Dear Clara,

The gaps of six GaInP layers, taken in pairs of equal composition, suffice to find how far complete CuPt order would lower the gap, even though none of the layers is fully ordered. The readings below are made for this exercise and rounded as data are. They stand for solar-cell layers of Ga$_x$In$_{1-x}$P grown at 650 $^\circ$C, with all gaps read at 300 K. Layers $a$ and $b$ of a pair share the composition $x$ and differ in the order parameter $S$, which comes from X-ray superlattice reflections.

\begin{center}
\begin{tabular}{cccccc}
pair $k$ & $x$ & $S_a$ & $S_b$ & $E_a$ (eV) & $E_b$ (eV)\\
\hline
1 & 0.48 & 0.10 & 0.35 & 1.871 & 1.816\\
2 & 0.50 & 0.30 & 0.55 & 1.860 & 1.762\\
3 & 0.52 & 0.20 & 0.50 & 1.913 & 1.812
\end{tabular}
\end{center}

The standard errors, rounding included, are $\sigma_E=2$ meV for each gap, $\sigma_S=0.01$ for each $S$, and $\sigma_x=0.001$ for the difference in composition between the two layers of a pair. These errors are independent and have zero mean. In addition, all values of $S$ share one calibration factor with a relative standard error $\sigma_\varepsilon=0.02$, independent of the rest. The unknowns are the gap of the disordered alloy at each composition and the reduction $D$ on full ordering.

\textbf{The law behind the inference.} In CuPt order, alternate (111) cation planes have Ga fractions $x+S/2$ and $x-S/2$. Give a cation site the variable $\sigma_i=+1$ for Ga and $-1$ for In, and let $\eta_i=\pm1$ label the two kinds of plane. Then
\begin{equation}
\langle\sigma_i\rangle=q+S\eta_i,\qquad q=2x-1 .
\label{mean}
\end{equation}
I take two premises. First, the gap is a constant plus a term linear in the mean of $\sigma_i$ plus a sum over pair classes $m$, with coefficients $J_m$ that depend on neither $x$ nor $S$. Secondly, the sites are occupied independently once the plane is given, so that there is no short-range order beyond that of the planes. For two different sites,
\begin{equation}
\langle\sigma_i\sigma_j\rangle=q^2+qS(\eta_i+\eta_j)+S^2\eta_i\eta_j .
\label{pair}
\end{equation}
The two kinds of plane are equally numerous, so the middle term vanishes when all pairs of a class are averaged. The linear term of the gap contains $q$ alone for the same reason. With $\xi_m$ the class average of $\eta_i\eta_j$, the gap becomes
\begin{equation}
P(x,S)=P(x,0)+S^2\sum_m J_m\xi_m .
\label{sum}
\end{equation}
Setting $x=1/2$ and $S=1$ identifies the sum, and
\begin{equation}
P(x,S)=P(x,0)-S^2D,\qquad D=P(1/2,0)-P(1/2,1).
\label{law}
\end{equation}
The reduction at a given $S$ is thus the same at every composition that admits this $S$. Since the Ga fractions lie between 0 and 1, $S$ cannot exceed the smaller of $2x$ and $2-2x$, and $S=1$ requires $x=1/2$. The growth temperature does not appear in (\ref{law}); within the model it can act on the gap through $x$ and $S$ alone.

The geometry adds one detail. Of the twelve nearest cation neighbours of a site, six lie in its own plane and six in the adjacent planes, so $\xi_1=0$. Nearest-neighbour pairs therefore contribute nothing to $D$. The six second neighbours all lie in adjacent planes, which gives $\xi_2=-1$.

\textbf{Inferring the parameters.} Write $G_k=P(x_k,0)$ and define for each pair
\begin{equation}
d_k=E_a-E_b,\qquad v_k=S_b^2-S_a^2,\qquad w_k=\frac{S_a^2+S_b^2}{2}.
\label{defs}
\end{equation}
By (\ref{law}), $d_k=Dv_k$, and the unknown $G_k$ has dropped out. So would any further contribution to the gap that depends on $x$ alone.

I fit all six gaps by least squares with equal weights. For fixed $D$, the best $G_k$ is the mean of $E+DS^2$ over the pair, and the squared residuals of that pair then add up to $(d_k-Dv_k)^2/2$. Minimising the sum over pairs gives
\begin{equation}
D=\frac{1}{V}\sum_k v_kd_k,\qquad V=\sum_k v_k^2,\qquad
G_k=\frac{E_a+E_b}{2}+Dw_k .
\label{fit}
\end{equation}
The table yields $V=0.102$ and
\begin{equation}
D=0.473\ \mathrm{eV}.
\label{Dvalue}
\end{equation}
The disordered gaps are $G_1=1.875$ eV, $G_2=1.904$ eV and $G_3=1.931$ eV. Their slope between the outer compositions is
\begin{equation}
g=\frac{G_3-G_1}{x_3-x_1}=1.41\ \mathrm{eV}.
\label{slope}
\end{equation}
I need this slope to convert errors of composition into errors of energy, and for that purpose I take $P(x,0)$ as straight over the range of the table.

\textbf{How the errors reach $D$.} I work to first order in the errors. If layer $b$ is richer in Ga than layer $a$ by $\delta x_k$, then $d_k$ is shifted by $-g\,\delta x_k$. An error of $g$ itself would enter multiplied by $\delta x_k$ and is of second order. The variance of $d_k$ is therefore $2\sigma_E^2+g^2\sigma_x^2$. An error of the order parameters gives $\delta v_k=2S_b\,\delta S_b-2S_a\,\delta S_a$, whose variance is $8w_k\sigma_S^2$.

Let $r_k=d_k-Dv_k$ be the residual. Differentiating (\ref{fit}), including the $v_k$ inside $V$, gives
\begin{equation}
\delta D=\sum_k\left(\frac{v_k}{V}\,\delta d_k-B_k\,\delta v_k\right),\qquad
B_k=\frac{Dv_k-r_k}{V}.
\label{dD}
\end{equation}
The independent errors add in quadrature:
\begin{equation}
\sigma_D^2=\frac{2\sigma_E^2+g^2\sigma_x^2}{V}+8\sigma_S^2\sum_kB_k^2w_k .
\label{varD}
\end{equation}
The first term alone amounts to 0.0099 eV and the second to 0.0168 eV. Together they make $\sigma_D=0.019$ eV.

The common calibration needs separate treatment, because it does not average out over the layers. If each true order parameter is $(1+\varepsilon)$ times the reported one, every $v_k$ grows by $(1+\varepsilon)^2$, and (\ref{fit}) gives
\begin{equation}
D\rightarrow\frac{D}{(1+\varepsilon)^2},\qquad G_k\rightarrow G_k .
\label{scale}
\end{equation}
The disordered gaps do not change, since the product $Dw_k$ keeps its value. The reduction acquires a further standard error $2D\sigma_\varepsilon=0.0189$ eV. The total is
\begin{equation}
\sqrt{\sigma_D^2+4D^2\sigma_\varepsilon^2}=0.027\ \mathrm{eV}.
\label{total}
\end{equation}
Of the three parts, the calibration is the largest. Removing it would lower the total more than removing either of the others.

\textbf{Do the data fit the law?} For a known $D$, the quantity $d_k-Dv_k$ has the variance
\begin{equation}
s_k^2=2\sigma_E^2+g^2\sigma_x^2+8D^2\sigma_S^2w_k .
\label{sk}
\end{equation}
The fitted residuals compare with it as follows.

\begin{center}
\begin{tabular}{ccccc}
pair $k$ & $v_k$ & $d_k$ (meV) & $r_k$ (meV) & $s_k$ (meV)\\
\hline
1 & 0.1125 & 55 & 1.8 & 4.7\\
2 & 0.2125 & 98 & -2.5 & 6.7\\
3 & 0.2100 & 101 & 1.6 & 6.0
\end{tabular}
\end{center}

Each residual is smaller in magnitude than its $s_k$, so the readings are compatible with (\ref{law}).

The first two pairs also tell the quadratic law from a linear one. Both have the same difference $S_b-S_a=0.25$. A law $E=P(x,0)-LS$ would require $d_1=d_2$, whereas (\ref{law}) requires $d_2/d_1=v_2/v_1=1.89$. The readings give $d_2/d_1=1.78$. To judge the linear law by its own errors, take $L=(d_1+d_2)/[2(S_b-S_a)]=0.306$ eV and keep the slope $g$. The variance of $d_2-d_1$ about zero is then
\begin{equation}
4\sigma_E^2+2g^2\sigma_x^2+4L^2\sigma_S^2 .
\label{linear}
\end{equation}
The observed difference is 5.7 of these standard deviations, which speaks against the linear law.

\textbf{The gap at any order, with its error.} For $x=1/2$ the second pair gives the prediction $E(S)=G_2-S^2D$. The errors of $G_2$ and $D$ are correlated, so they must not be added as if independent. With $h=w_2-S^2$, (\ref{fit}) gives
\begin{equation}
\delta E(S)=\frac{\delta E_a+\delta E_b}{2}+D\,\delta w_2+h\,\delta D .
\label{dE}
\end{equation}
The composition error does not enter the first term if $x_2$ denotes the mean composition of the pair, because the shifts of the two layers cancel. The sum $\delta E_a+\delta E_b$ is uncorrelated with $\delta d_2=\delta E_a-\delta E_b$, since both gaps have the same variance. The order parameters, however, leave a covariance $2\sigma_S^2v_2$ between $\delta w_2=S_a\,\delta S_a+S_b\,\delta S_b$ and $\delta v_2$. With the calibration term added, the result is
\begin{equation}
\sigma^2(S)=\frac{\sigma_E^2}{2}+2D^2\sigma_S^2w_2+h^2\sigma_D^2
-4hDB_2v_2\sigma_S^2+4S^4D^2\sigma_\varepsilon^2 .
\label{varE}
\end{equation}
Here $S$ is the true order parameter of the layer whose gap is predicted.

At the two ends of the scale this gives
\begin{equation}
P(1/2,0)=1.904\pm0.004\ \mathrm{eV},\qquad
P(1/2,1)=1.431\pm0.025\ \mathrm{eV}.
\label{ends}
\end{equation}
The fully ordered gap is the less certain of the two. It is an extrapolation from $S=0.55$, the highest order in the table, and it carries the calibration error that the disordered gap escapes.

The six gap readings are compared in the figure with the fitted law $E(S)=G_2-S^2D$ at $x=1/2$, each reading being moved to this composition by adding $G_2-G_k$. The outer curves lie one standard error $\sigma(S)$ above and below the law. They stay close together up to the last reading at $S=0.55$ and spread apart over the extrapolation to $S=1$.

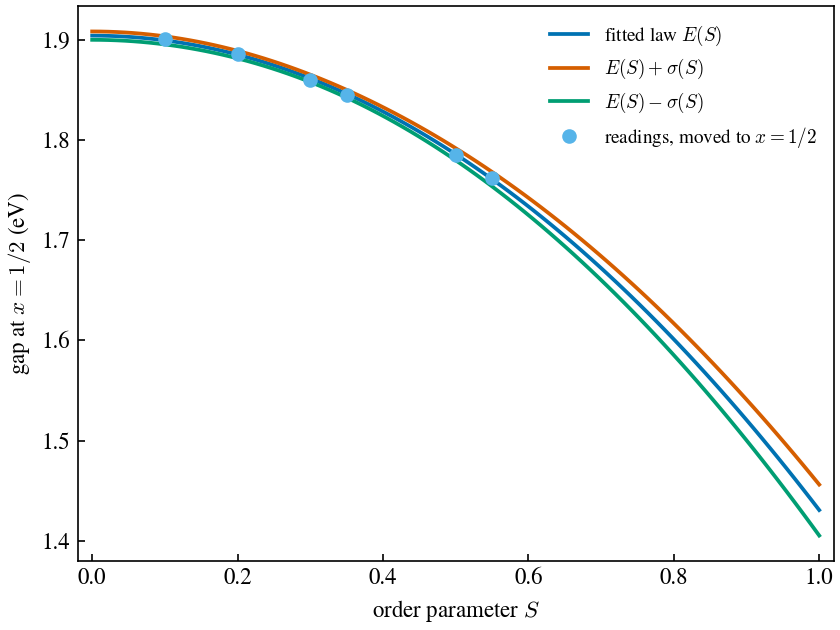

The inferred reduction is therefore $D=0.473\pm0.027$ eV. It belongs to the made-up readings and to the two premises of the law: a pair expansion with constant coefficients, and independent occupation within each plane. To sharpen it, start with the calibration of $S$.

Yours,

Martin